A surface takes up molecules while gas is supplied and releases them when the gas is swept away. Suppose it must transfer as many molecules as possible, and temperature and purge time are yours to set. The curves come from a Langmuir model with round parameters, not those of a particular material, and with a perfect purge: no released molecule sticks again.

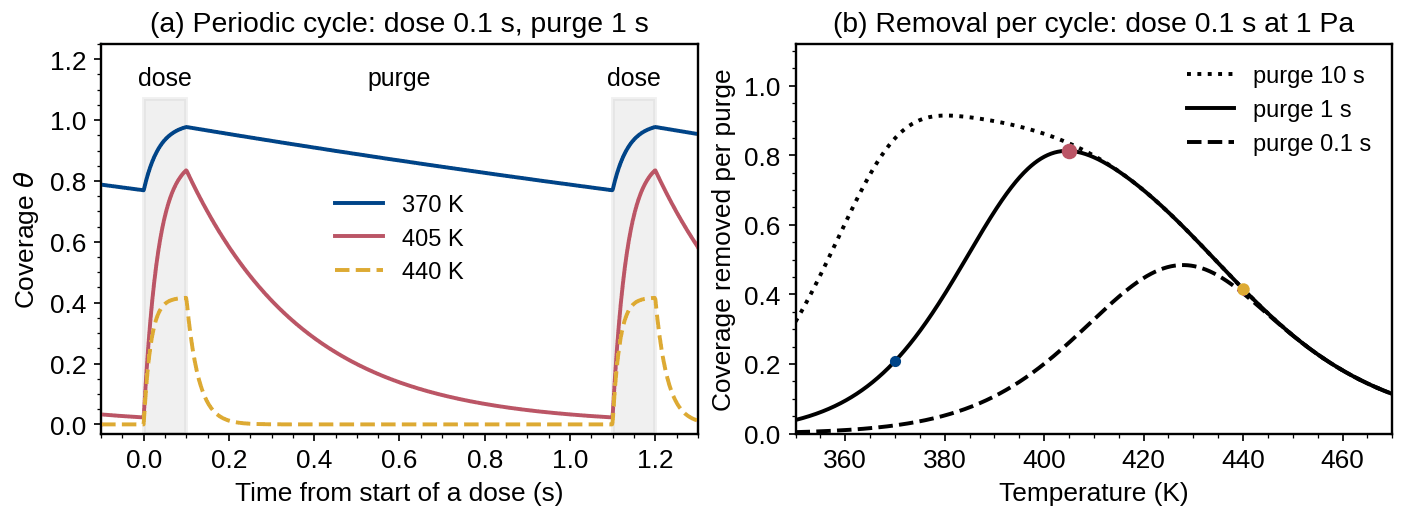

1. **The blue curve in (a) ends its dose almost full, yet stays high throughout the purge.** Desorption is thermally activated, and at 370 K it is too slow. More gas would hardly help; the surface needs heat or time.

2. **The yellow curve empties early in the purge, but its dose levels off far below full coverage.** At 440 K molecules leave quickly during the dose too, so uptake and loss balance at a low coverage. A longer dose would add almost nothing; higher pressure would raise the level.

3. **These two limits form the flanks of the solid curve in (b).** On the cold side the purge limits removal; on the hot side, the filling does. Where the solid and dotted curves merge, a tenfold longer purge buys nothing.

4. **From dotted to solid to dashed, the maximum moves to hotter conditions and drops.** A shorter purge needs faster desorption, which also lowers the coverage reached in the dose. Temperature and purge time must therefore be chosen together.

5. **The lowest maximum gives the fastest transfer.** Divide each peak by its full cycle time, including the 0.1 s dose. The solid peak gives $0.81/1.1\approx0.74$ molecules per site per second; the dashed one gives $0.48/0.2=2.4$. The shorter cycle more than repays the smaller removal.

Of the three purge times, choose 0.1 s if time is scarce, and set the temperature to about 428 K, where the dashed curve peaks. If each dose is costly, 1 s near the red point is the better compromise: the fast setting needs about 1.7 times as many doses for the same transfer. In a real chamber, molecules that stick again slow the emptying, so allow a longer purge.